## How does the shape of the ageing distribution respond to a change of device or stress?

A two-fin pull-up transistor of an SRAM cell has, after a given negative-bias temperature stress, a mean number $N_0=$ 5 of charged gate-oxide defects. Each defect adds to the threshold shift a random step with an assumed mean $h_0=$ 4 mV. One condition is then changed at a time:

1. The device has one fin instead of two, under the same stress.
2. The oxide is thicker by a factor $g=$ 1.5, and the stress is adjusted so that the mean number of charged defects stays the same.
3. The stress lasts longer by a factor $m=$ 100.
4. All steps have the same height $h_0$ instead of a random one.

In which direction, and by how much, do the skewness and the excess kurtosis of the shift change?

### Model and result

Let $D\ge 0$ be the magnitude of the threshold shift of one device. The number $n$ of charged defects is Poisson distributed with mean $N$. The steps are independent of each other and of $n$, they add, and each is exponentially distributed with mean $h$.

For $s<1/h$ a single step $x$ has the moment generating function

$$M(s)=\int_0^\infty e^{sx}\,\frac{e^{-x/h}}{h}\,dx=\frac{1}{1-hs}.$$

A device with $n$ defects contributes $M^n$. The Poisson average gives

$$\langle e^{sD}\rangle=\sum_{n=0}^\infty e^{-N}\frac{N^n}{n!}M^n=e^{N(M-1)}.$$

The cumulant generating function is the logarithm of this average,

$$K(s)=N\,[M(s)-1]=\frac{Nhs}{1-hs}=N\sum_{k=1}^\infty h^k s^k ,\qquad |hs|<1 .$$

The cumulant $\kappa_k$ is the coefficient of $s^k/k!$, hence

$$\boxed{\kappa_k=N\,k!\,h^k}$$

The mean is $Nh$ and the variance is $\sigma^2=2Nh^2$. The skewness $\gamma$ and the excess kurtosis $\varepsilon$ are

$$\gamma=\frac{\kappa_3}{\kappa_2^{3/2}}=\frac{3}{\sqrt{2N}},\qquad \varepsilon=\frac{\kappa_4}{\kappa_2^{2}}=\frac{6}{N}.$$

Both vanish for a normal distribution. The standardised shift $Z=(D-Nh)/\sigma$ has the cumulant generating function

$$K_Z(s)=\frac{s^2}{2}\,\frac{1}{1-s/\sqrt{2N}}\;\longrightarrow\;\frac{s^2}{2}\qquad(N\to\infty).$$

The limit belongs to the standard normal distribution. Since the generating functions converge in an interval around $s=0$, $Z$ converges in distribution to it.

### Prediction by reasoning

Three further premises link the changes to $N$ and $h$. The mean defect number is proportional to the gate area, and so to the number of fins. The mean step is proportional to the oxide thickness divided by the gate area. With stress time $t$ the mean number grows as $N\propto t^{\,b}$, with an assumed exponent $b=$ 0.2, while $h$ stays constant.

**One fin.** Half the area holds half as many defects, and each acts twice as strongly. The stronger step stretches the voltage axis, which leaves the shape alone. The smaller number of independent contributions averages less, so the distribution moves away from normal. Skewness and excess kurtosis rise, although the mean shift $Nh$ is unchanged.

**Thicker oxide.** Every step grows by the same factor at fixed $N$. The shift $D$ is multiplied by a constant, so its mean and standard deviation grow while skewness and excess kurtosis stay the same.

**Longer stress.** More defects contribute, each with the same distribution of steps. The mean and the standard deviation grow, yet the shape moves towards normal: skewness and excess kurtosis fall.

**Equal steps.** The relation $K=N(M-1)$ holds for any step distribution with a finite generating function around $s=0$, and gives $\kappa_k=N\langle x^k\rangle$. Therefore

$$\gamma=\frac{1}{\sqrt N}\,\frac{\langle x^3\rangle}{\langle x^2\rangle^{3/2}} .$$

By Jensen's inequality the second fraction is at least 1, and it equals 1 for equal steps. Removing the spread of the steps therefore lowers the skewness. It does not remove it, because the Poisson distribution of the defect number is itself skewed, with skewness $1/\sqrt N$.

### Calculation

For the first three changes the factors follow from $\gamma\propto N^{-1/2}$ and $\varepsilon\propto N^{-1}$. For equal steps $\langle x^k\rangle=h^k$, so that $\sigma^2=Nh^2$, $\gamma=1/\sqrt N$ and $\varepsilon=1/N$.

| Change | Factor on $\sigma$ | Factor on $\gamma$ | Factor on $\varepsilon$ |
|---|---|---|---|
| One fin | $\sqrt2$ | $\sqrt2$ | $2$ |
| Thicker oxide | $g$ | $1$ | $1$ |
| Longer stress | $m^{b/2}$ | $m^{-b/2}$ | $m^{-b}$ |
| Equal steps | $1/\sqrt2$ | $\sqrt2/3$ | $1/6$ |

With the parameters of the model these factors give:

| Case | $N$ | Mean (mV) | $\sigma$ (mV) | $\gamma$ | $\varepsilon$ |
|---|---|---|---|---|---|
| Reference | 5 | 20 | 12.6 | 0.949 | 1.20 |
| One fin | 2.50 | 20 | 17.9 | 1.34 | 2.40 |
| Thicker oxide | 5 | 30 | 19.0 | 0.949 | 1.20 |
| Longer stress | 12.6 | 50.2 | 20.0 | 0.599 | 0.478 |
| Equal steps | 5 | 20 | 8.94 | 0.447 | 0.200 |

The signs agree with the reasoning. The one-fin and longer-stress cases both have a larger $\sigma$ than the reference, but their skewness changes in opposite directions. A wider distribution is thus not necessarily a more skewed one.

The peak moves towards the mean and the shape approaches the normal curve as $N$ rises from 2.50 for one fin through 5 for the reference to 12.6 for the longer stress. The curves show the probability density of the standardised shift $Z$ for exponentially distributed steps; it does not depend on $h$, so the thicker oxide shares the curve of the reference. Devices without defects, a fraction $e^{-N}$ all at $D=0$, are left out of the curves.

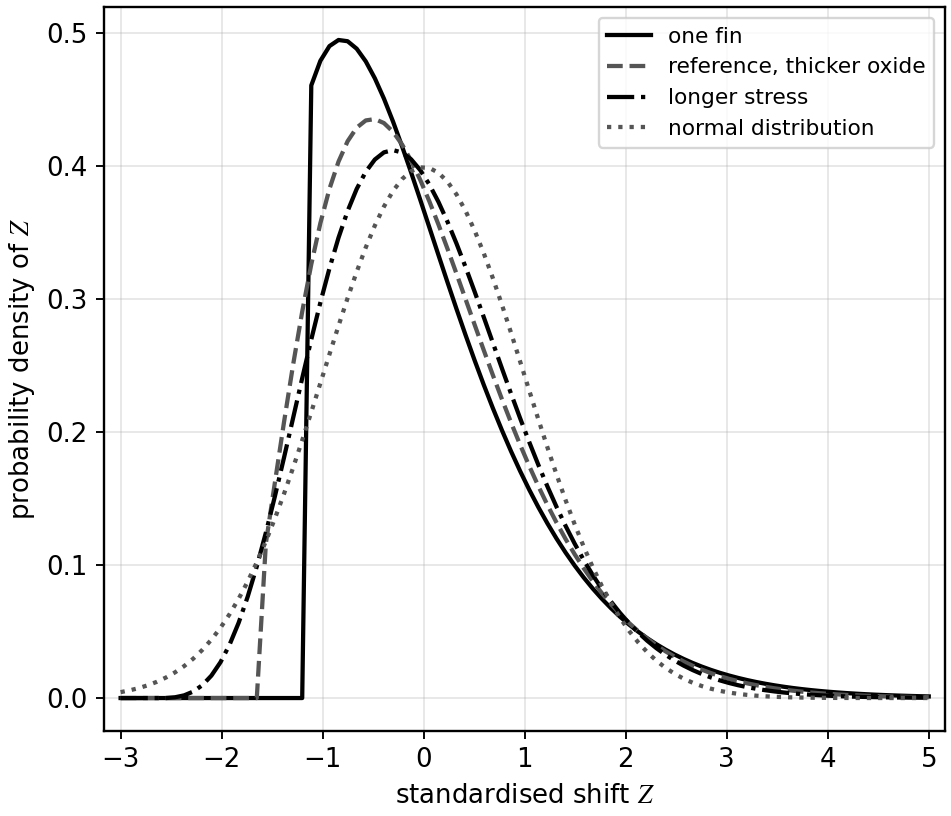

### Consequence for the upper tail

Let $P_3$ be the probability that a device exceeds its population mean by more than $3\sigma$. In units of $h$ this limit lies at $x_N=N+3\sqrt{2N}$. The sum of $n\ge1$ exponential steps follows a gamma distribution, and a device without defects stays below the limit. Hence

$$P_3=\sum_{n=1}^{\infty}e^{-N}\frac{N^n}{n!}\,\frac{\Gamma(n,x_N)}{\Gamma(n)},$$

where $\Gamma(n,x)$ is the upper incomplete gamma function. This probability depends on $N$ alone, so the thicker oxide leaves it unchanged.

| Case | $P_3$ (%) |
|---|---|
| One fin | 1.33 |
| Reference | 0.960 |
| Longer stress | 0.623 |
| Normal distribution | 0.135 |

In these cases the tail probability follows the order of the skewness. Even after the longer stress it is 4.61 times the normal value.

The approach to normality is slow because $\gamma$ falls as $N^{-1/2}$. To reduce the skewness to one tenth, $N$ must grow by a factor $10^2$. If the power law in time holds over the whole range, the stress time must then grow by a factor $10^{2/b}=$ 1.00 × 10¹⁰.

### Answer

Going to one fin raises the skewness by a factor $\sqrt2$ and doubles the excess kurtosis. The thicker oxide at fixed $N$ changes neither. The longer stress divides them by $m^{b/2}$ and $m^b$. Equal steps reduce them to $\sqrt2/3$ and $1/6$ of their reference values.